Dear colleague,

The screened exchange interaction of a hybrid functional has a finite Fourier component at zero wave vector. In an insulator, on a finite mesh of $k$ points, this one component lowers every occupied level by the same amount, and you can compute that amount without knowing a single wave function. I shall derive the kernel, carry it into the exchange operator of a crystal, isolate the zero-wave-vector term, and evaluate it for HSE06 in a model of silicon.

## 1. Premises and conventions

**Interaction.** I write $\kappa=e^2/(4\pi\varepsilon_0)$, so that two electrons a distance $r$ apart have the Coulomb energy $\kappa/r$. In Hartree atomic units $\kappa=1$. The complementary error function is

$$\operatorname{erfc}x=\frac{2}{\sqrt\pi}\int_x^\infty e^{-y^2}\,dy ,$$

and the short-range part of $1/r$ is defined as

$$v_\omega(r)=\frac{\operatorname{erfc}(\omega r)}{r},\qquad \omega>0 . \tag{1}$$

The screening parameter $\omega$ is an inverse length.

**Fourier transform.** For a function $F$ on all space,

$$\tilde F(\mathbf q)=\int F(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r ,$$

and the inverse transform carries the factor $(2\pi)^{-3}$.

**Crystal and mesh.** The primitive cell has volume $\Omega$, and the reciprocal lattice vectors are $\mathbf G$. The Brillouin zone is sampled on a uniform $N_1\times N_2\times N_3$ mesh that contains $\mathbf k=0$. The number $N_k=N_1N_2N_3$ counts the points of the full mesh, before any reduction by symmetry, and no two of these points differ by a $\mathbf G$. Bloch functions on this mesh are periodic in a supercell of $N_1\times N_2\times N_3$ primitive cells, whose volume is

$$V=N_k\Omega .$$

I call the lattice vectors of the supercell $\mathbf L$ and its reciprocal lattice vectors $\mathbf Q$. For a fixed mesh point $\mathbf k$, the vector $\mathbf k-\mathbf k'+\mathbf G$ runs once through all the $\mathbf Q$ as $\mathbf k'$ runs through the mesh and $\mathbf G$ through the reciprocal lattice.

**Orbitals.** The orbitals are bounded functions, orthonormal in the supercell:

$$\psi_{n\mathbf k}(\mathbf r)=\frac{e^{i\mathbf k\cdot\mathbf r}}{\sqrt V}\,u_{n\mathbf k}(\mathbf r),\qquad \frac1\Omega\int_\Omega u^*_{m\mathbf k}\,u_{n\mathbf k}\,d^3r=\delta_{mn}, \tag{2}$$

where $u_{n\mathbf k}$ has the period of the crystal. There is no spin–orbit coupling, and the two spin directions have the same orbitals and the same occupations. The occupation $f_{n\mathbf k}$ is counted per spin and lies between 0 and 1.

**Functional.** The total energy is $E=E_{\rm rest}+\alpha E_x$. Here $E_x$ is the Fock exchange energy formed with the interaction $\kappa v_\omega$, and $\alpha>0$ is the mixing fraction. The part $E_{\rm rest}$ holds the kinetic, electrostatic and semilocal exchange-correlation energies. By eigenvalues I mean those of the one-electron Hamiltonian obtained by varying $E$ with respect to the orbitals, that is, the generalized Kohn–Sham eigenvalues.

## 2. The transform of the kernel

The substitution $y=tr$ in the definition of erfc turns Eq. (1) into a superposition of Gaussians:

$$v_\omega(r)=\frac{2}{\sqrt\pi}\int_\omega^\infty e^{-t^2r^2}\,dt . \tag{3}$$

A Gaussian in three dimensions is a product of three Gaussians in the Cartesian coordinates. For each coordinate the Gaussian integral gives

$$\int_{-\infty}^{\infty}e^{-t^2x^2}e^{-iq_xx}\,dx=\frac{\sqrt\pi}{t}\,e^{-q_x^2/4t^2},$$

so the transform of $e^{-t^2r^2}$ is $\pi^{3/2}t^{-3}e^{-q^2/4t^2}$.

To transform Eq. (3) I interchange the integrals over $\mathbf r$ and $t$. Fubini's theorem permits this if the double integral converges absolutely. It does: the modulus of the integrand, integrated over $\mathbf r$, is proportional to $t^{-3}$, which is integrable from $\omega$ to infinity because $\omega>0$. For every $\mathbf q$, including zero, we therefore have

$$\tilde v_\omega(q)=2\pi\int_\omega^\infty \frac{e^{-q^2/4t^2}}{t^3}\,dt .$$

Now put $s=1/(4t^2)$, so that $dt/t^3=-2\,ds$. The limits $t=\omega$ and $t=\infty$ become $s=1/(4\omega^2)$ and $s=0$, and reversing them removes the minus sign:

$$\tilde v_\omega(q)=4\pi\int_0^{1/4\omega^2}e^{-sq^2}\,ds . \tag{4}$$

For $q\neq0$ the integral is elementary, and for $q=0$ the integrand equals one. The kernel is thus

$$\boxed{\;\tilde v_\omega(q)=\frac{4\pi}{q^2}\left[1-e^{-q^2/4\omega^2}\right]\quad(q\ne0),\qquad \tilde v_\omega(0)=\frac{\pi}{\omega^2}.\;} \tag{5}$$

Equation (4) shows that the kernel is positive and decreases with $q$, so its largest value is the one at the origin. Expanding the exponential in Eq. (4) and integrating term by term gives

$$\tilde v_\omega(q)=\frac{\pi}{\omega^2}\left[1-\frac{q^2}{8\omega^2}+O\!\left(\frac{q^4}{\omega^4}\right)\right]. \tag{6}$$

The two parts of Eq. (5) therefore join smoothly, whatever the direction from which $\mathbf q$ approaches zero.

By the definition of the transform, $\tilde v_\omega(0)$ is the volume integral of the interaction, and this provides a second route to it. Integrate by parts, using $d\operatorname{erfc}(\omega r)/dr=-(2\omega/\sqrt\pi)e^{-\omega^2r^2}$. The boundary term $\tfrac12r^2\operatorname{erfc}(\omega r)$ vanishes at both ends, and

$$4\pi\int_0^\infty r\operatorname{erfc}(\omega r)\,dr=4\sqrt\pi\,\omega\int_0^\infty r^2e^{-\omega^2r^2}\,dr=4\sqrt\pi\,\omega\,\frac{\sqrt\pi}{4\omega^3}=\frac{\pi}{\omega^2}.$$

The premise $\omega>0$ cannot be dropped. As $\omega\to0$ at fixed $q\ne0$, Eq. (5) tends to the bare Coulomb kernel $4\pi/q^2$, while the value at the origin grows without bound.

## 3. The kernel in the supercell

Because the orbitals repeat from one supercell to the next, the exchange integrals will contain the interaction summed over all its periodic images,

$$W(\mathbf r)=\sum_{\mathbf L}v_\omega(|\mathbf r+\mathbf L|).$$

Away from the lattice points this sum converges absolutely, by the inequality

$$\operatorname{erfc}x<\frac{e^{-x^2}}{\sqrt\pi\,x}\qquad(x>0), \tag{7}$$

which follows on inserting the factor $y/x\ge1$ under the integral that defines erfc.

The function $W$ has the period of the supercell, so it has a Fourier series in the vectors $\mathbf Q$. Since $e^{i\mathbf Q\cdot\mathbf L}=1$, the integrals over the translated supercells join into one integral over all space:

$$\frac1V\int_VW(\mathbf r)\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r=\frac1V\int v_\omega(r)\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r=\frac{\tilde v_\omega(Q)}{V}.$$

Hence

$$W(\mathbf r)=\frac1V\sum_{\mathbf Q}\tilde v_\omega(Q)\,e^{i\mathbf Q\cdot\mathbf r}. \tag{8}$$

A $1/r$ singularity is square-integrable in three dimensions, so this series converges in the mean square and may be integrated term by term against products of our bounded orbitals. Its $\mathbf Q=0$ term is the constant $\pi/(\omega^2V)$, the average of $W$ over the supercell.

## 4. The exchange operator and the pair densities

The density matrix for one spin direction is

$$\gamma(\mathbf r,\mathbf r')=\sum_{m\mathbf k'}f_{m\mathbf k'}\,\psi_{m\mathbf k'}(\mathbf r)\,\psi^*_{m\mathbf k'}(\mathbf r').$$

Fock exchange couples electrons of equal spin. For each spin, the energy per supercell is $-\kappa/2$ times the integral of $|\gamma|^2v_\omega$, with $\mathbf r$ in one supercell and $\mathbf r'$ anywhere in space. As $\gamma$ is periodic in $\mathbf r'$, that integral folds back into the supercell, and $v_\omega$ becomes $W$:

$$E_x=-\frac\kappa2\sum_{\rm spin}\int_V\!\int_V|\gamma(\mathbf r,\mathbf r')|^2\,W(\mathbf r-\mathbf r')\,d^3r\,d^3r' . \tag{9}$$

Vary Eq. (9) with respect to one orbital $\psi^*_{n\mathbf k}$ of one spin. That orbital occurs in both factors of $|\gamma|^2=\gamma(\mathbf r,\mathbf r')\gamma(\mathbf r',\mathbf r)$. Because $W$ is even, the two contributions are equal and cancel the factor $\tfrac12$. The derivative is $f_{n\mathbf k}\hat K\psi_{n\mathbf k}$, where the exchange operator acts on any function $\phi$ of supercell period as

$$(\hat K\phi)(\mathbf r)=-\kappa\int_V\gamma(\mathbf r,\mathbf r')\,W(\mathbf r-\mathbf r')\,\phi(\mathbf r')\,d^3r' . \tag{10}$$

The Hamiltonian contains $\alpha\hat K$. There is no factor of two for spin in Eq. (10), since the term of Eq. (9) that belongs to the other spin does not contain the varied orbital.

The expectation value of $\hat K$ involves products of two orbitals, the pair densities. The product $u^*_{m\mathbf k'}u_{n\mathbf k}$ has the period of the crystal, and its Fourier coefficients are

$$M_{m\mathbf k',n\mathbf k}(\mathbf G)=\frac1\Omega\int_\Omega u^*_{m\mathbf k'}\,u_{n\mathbf k}\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r . \tag{11}$$

By Eq. (2) the pair density is then

$$\psi^*_{m\mathbf k'}\psi_{n\mathbf k}=\frac1V\sum_{\mathbf G}M_{m\mathbf k',n\mathbf k}(\mathbf G)\,e^{i(\mathbf k-\mathbf k'+\mathbf G)\cdot\mathbf r}.$$

Insert Eq. (8) into Eq. (10) and take the expectation value in $\psi_{n\mathbf k}$. For each $\mathbf Q$ and each orbital $m\mathbf k'$ the double integral factorizes. The integral over $\mathbf r'$ is that of the pair density times $e^{-i\mathbf Q\cdot\mathbf r'}$. It equals $M_{m\mathbf k',n\mathbf k}(\mathbf G)$ if $\mathbf Q=\mathbf k-\mathbf k'+\mathbf G$ for some $\mathbf G$, and it vanishes otherwise. The integral over $\mathbf r$ is its complex conjugate. This leaves

$$\langle\psi_{n\mathbf k}|\hat K|\psi_{n\mathbf k}\rangle=-\frac{\kappa}{N_k\Omega}\sum_{m\mathbf k'}f_{m\mathbf k'}\sum_{\mathbf G}\tilde v_\omega(|\mathbf k-\mathbf k'+\mathbf G|)\,\bigl|M_{m\mathbf k',n\mathbf k}(\mathbf G)\bigr|^2 . \tag{12}$$

## 5. The term at zero wave vector

The argument of the kernel in Eq. (12) vanishes when $\mathbf k'-\mathbf k=\mathbf G$. No two distinct mesh points differ by a reciprocal lattice vector, so this requires $\mathbf k'=\mathbf k$ and $\mathbf G=0$. For those values Eq. (11) is the overlap integral of Eq. (2):

$$M_{m\mathbf k,n\mathbf k}(0)=\delta_{mn}.$$

The sum over bands collapses to $m=n$, and the shape of the orbital drops out. With $\tilde v_\omega(0)$ from Eq. (5), the zero-wave-vector part $\hat K_0$ of the exchange operator has the expectation value

$$\boxed{\;\langle\psi_{n\mathbf k}|\hat K_0|\psi_{n\mathbf k}\rangle=-f_{n\mathbf k}\,\Delta,\qquad \Delta=\frac{\kappa\,\pi}{\omega^2N_k\Omega}.\;} \tag{13}$$

In atomic units this is $-\pi/(\omega^2N_k\Omega)$ per unit mixing fraction for a filled orbital, and zero for an empty one.

To pass from an expectation value to an eigenvalue we need the whole operator $\hat K_0$. Replace $W$ in Eq. (10) by its constant term $\pi/(\omega^2V)$:

$$(\hat K_0\phi)(\mathbf r)=-\Delta\int_V\gamma(\mathbf r,\mathbf r')\,\phi(\mathbf r')\,d^3r',\qquad\text{that is,}\qquad \hat K_0=-\Delta\,\hat\gamma . \tag{14}$$

Each $\psi_{n\mathbf k}$ is an eigenfunction of $\hat\gamma$ with eigenvalue $f_{n\mathbf k}$. The term therefore has no off-diagonal elements between the orbitals.

## 6. Eigenvalues, gap, energy and pressure of an insulator

I now add one premise: every occupation is 0 or 1, and a gap separates the filled levels from the empty ones above them. Then $\hat\gamma$ is the projector $\hat P$ onto the occupied orbitals.

Compare two calculations on the same mesh, with the same convention for the zero of the electrostatic potential. The first omits the $\mathbf Q=0$ term. Let it have a self-consistent solution that meets the new premise, with Hamiltonian $\hat H'$, eigenvalues $\epsilon'_{n\mathbf k}$ and projector $\hat P$. The second keeps the term. Its Hamiltonian, built from the same $\hat P$, is

$$\hat H=\hat H'-\alpha\Delta\,\hat P .$$

The projector is made of eigenfunctions of $\hat H'$, so every one of those eigenfunctions is also an eigenfunction of $\hat H$, with

$$\epsilon_{n\mathbf k}=\begin{cases}\epsilon'_{n\mathbf k}-\alpha\Delta, & \text{occupied},\\ \epsilon'_{n\mathbf k}, & \text{empty}.\end{cases} \tag{15}$$

Since $\alpha\Delta>0$, the occupied levels remain the lowest ones. Filling them returns the same $\hat P$ and the same density, so the solution is self-consistent for the second calculation too. Equation (15) thus holds to all orders in $\alpha\Delta$. Differences between two occupied levels, or between two empty ones, are unchanged. Every gap between an occupied and an empty level, direct or indirect, grows by

$$\delta E_g=\alpha\Delta . \tag{16}$$

For the total energy, replace $W$ by its constant term in Eq. (9). By orthonormality the double integral of $|\gamma|^2$ is $\sum_{n\mathbf k}f_{n\mathbf k}^2$. With occupations 0 and 1, and summed over spin, this is the number of electrons in the supercell, $N_kN_e$, where $N_e$ is the number per primitive cell. Multiplying by $\alpha$ and dividing by $N_k$ gives the change of energy per primitive cell:

$$\delta E=-\frac12\,\alpha N_e\Delta=-\frac{\alpha\kappa\pi N_e}{2\omega^2N_k\Omega}. \tag{17}$$

This does not depend on the positions of the atoms in a cell of fixed volume, so the term exerts no force on them. It does depend on the volume, as $1/\Omega$. At fixed $\omega$, $N_k$ and $N_e$ it therefore changes the pressure by

$$\delta p=-\frac{\partial\,\delta E}{\partial\Omega}=\frac{\delta E}{\Omega}, \tag{18}$$

which is negative.

## 7. A solvable test of keeping the term

Equations (15) to (18) compare two calculations on one mesh. To compare each of them with an infinite supercell, take a case in which that limit can be found in closed form. Let the supercell hold one occupied orbital per spin. Let its square be the normalized Gaussian $(2\pi\ell^2)^{-3/2}e^{-r^2/2\ell^2}$ of width $\ell$, summed over the translations $\mathbf L$.

Equation (12) applies with the supercell taken as the unit cell and a single $k$ point. By the folding used for Eq. (8), the pair density has the coefficients $M=e^{-\ell^2Q^2/2}$. The expectation value of $\hat K$, which I call $X$, is

$$X=-\frac\kappa V\sum_{\mathbf Q}\tilde U(Q),\qquad \tilde U(Q)=\tilde v_\omega(Q)\,e^{-\ell^2Q^2}=4\pi\int_{\ell^2}^{\ell^2+1/4\omega^2}e^{-sQ^2}\,ds . \tag{19}$$

The last form comes from Eq. (4) on shifting $s$ by $\ell^2$. It is the difference of two integrals of the type (4), so $\tilde U=\tilde v_\mu-\tilde v_\beta$ with

$$\beta=\frac1{2\ell},\qquad \mu=\frac{\omega}{\sqrt{1+4\omega^2\ell^2}}<\beta .$$

By Eqs. (1) and (3), the corresponding function in real space is

$$U(r)=\frac{\operatorname{erfc}(\mu r)-\operatorname{erfc}(\beta r)}{r}=\frac2{\sqrt\pi}\int_\mu^\beta e^{-t^2r^2}\,dt . \tag{20}$$

Both $U$ and $\tilde U$ are smooth and decay as Gaussians. The Poisson summation formula, which is Eq. (8) written for $U$ at $\mathbf r=0$, therefore applies and gives $V^{-1}\sum_{\mathbf Q}\tilde U(Q)=\sum_{\mathbf L}U(L)$. Separating $\mathbf L=0$, we obtain

$$X=X_\infty-\kappa\sum_{\mathbf L\ne0}U(L),\qquad X_\infty=-\frac{2\kappa}{\sqrt\pi}\,(\beta-\mu). \tag{21}$$

By Eqs. (7) and (20), each image term obeys $0<U(L)<e^{-\mu^2L^2}/(\sqrt\pi\,\mu L^2)$. When the supercell is enlarged at fixed shape, $X$ thus approaches $X_\infty$ with an error that falls as a Gaussian in the linear size. If the $\mathbf Q=0$ term is omitted from Eq. (19), the result is instead

$$X'=X+\Delta ,$$

whose error falls asymptotically as $1/V$. In this test the term $-\Delta$ is the contribution needed to remove the error of order $1/V$.

## 8. Illustration: HSE06 for a model of silicon on a 6×6×6 mesh

The functional is specified by $\alpha=1/4$ and $\omega$ = 0.2 Å⁻¹. For silicon I take a model crystal of diamond structure with an assumed cubic lattice constant $a$ = 5.4 Å. I also assume $N_e$ = 8 electrons per primitive cell, in filled bands below a gap. The numbers that follow belong to this model.

The lattice is face-centred cubic, so $\Omega=a^3/4$, and the mesh has $N=6$ points along each axis. Equations (5) and (13) give:

| Quantity | Value |
|---|---|
| $\kappa$ | 14.40 eV Å |
| $\Omega$ | 39.37 Å³ |
| $N_k=N^3$ | 216 |
| $V=N_k\Omega$ | 8503 Å³ |
| $\tilde v_\omega(0)=\pi/\omega^2$ | 78.54 Å² |
| $\Delta$ | 133.0 meV |

The vectors $\mathbf Q$ form a body-centred cubic lattice. They are $g\,(h_1,h_2,h_3)$, with $g=2\pi/(Na)$ and with the three integers all even or all odd. The eight shortest nonzero ones have length $\sqrt3\,g$ = 0.336 Å⁻¹, where the kernel is 56.4 Å².

To check the sign and size of $\Delta$ in this supercell, I put into it the Gaussian orbital of Section 7, with an assumed width $\ell$ = 1 Å. For each parity of the integers, the sum of $e^{-sQ^2}$ factorizes into three equal sums. With $z=g^2s$, Eq. (19) becomes

$$X=-\frac{4\pi\kappa}{Vg^2}\int_{z_1}^{z_2}\left[\Bigl(\sum_{j=-\infty}^{\infty}e^{-4j^2z}\Bigr)^3+\Bigl(\sum_{j=-\infty}^{\infty}e^{-(2j+1)^2z}\Bigr)^3\right]dz ,$$

where $z_1=g^2\ell^2$ and $z_2=g^2(\ell^2+1/4\omega^2)$. Omitting $\mathbf Q=0$ amounts to subtracting 1 from the square bracket. Numerical integration and Eq. (21) give:

| Exchange expectation value, per unit mixing fraction | Value (eV) |
|---|---|
| Infinite supercell, $X_\infty$ | -5.1069 |
| Sum with the $\mathbf Q=0$ term, $X$ | -5.1069 |
| Sum without it, $X'$ | -4.9739 |

With the term kept, the sum agrees with $X_\infty$ to better than one part in a million. The twelve nearest images, at the distance $Na/\sqrt2$ = 22.9 Å, contribute −1.3 × 10⁻⁸ eV to Eq. (21). Without the term, the sum lies above $X_\infty$ by 133.0 meV, which reproduces $\Delta$.

As the mesh is refined, the error with the term kept falls as a Gaussian in $N$, while the error without it merges with $\Delta$ and falls only as $1/N^3$. The figure shows both errors and $\Delta$ for $\omega$ = 0.2 Å⁻¹, $a$ = 5.4 Å and $\ell$ = 1 Å. I have drawn the errors from Eq. (21) and $X'=X+\Delta$, summing the four nearest shells of images and treating $N$ as continuous.

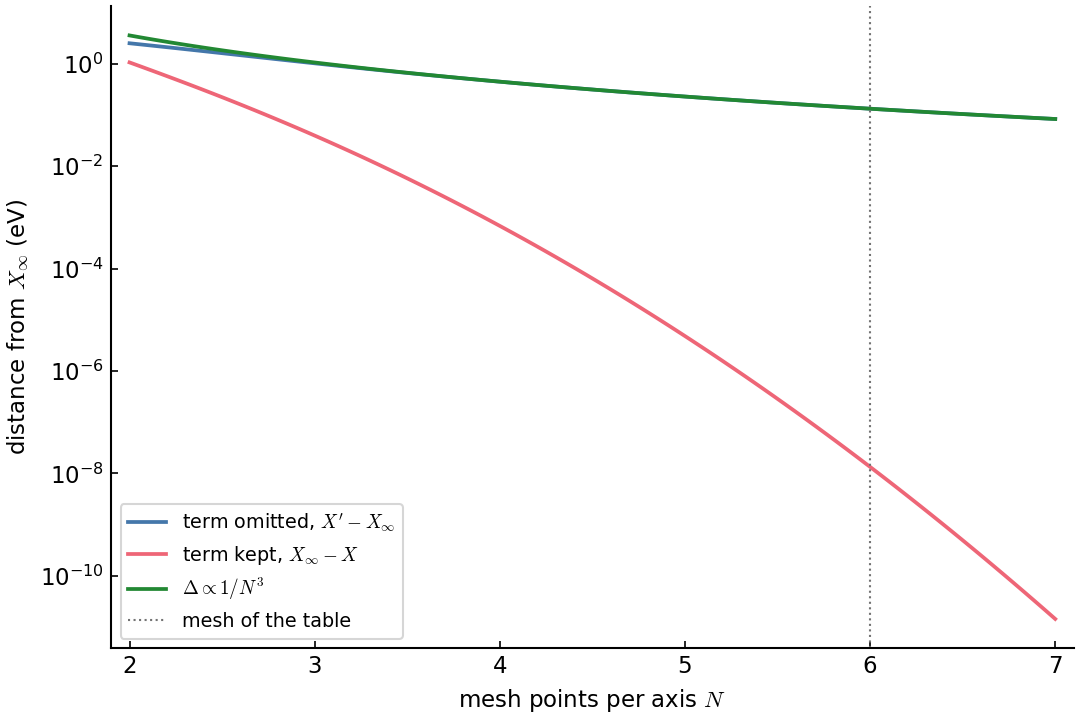

For the model crystal itself, Eqs. (17) and (18) say that the term changes the energy by −133 meV per primitive cell and the pressure by −0.54 GPa. By Eqs. (15) and (16), it lowers every occupied eigenvalue by $\alpha\Delta$ = **33.3 meV**, leaves the empty ones in place, and widens the gap by the same 33.3 meV. That is 3.0 % of the compiled fundamental gap of silicon, 1.12 eV at 300 K (listed by Wing, 2021).

With best regards.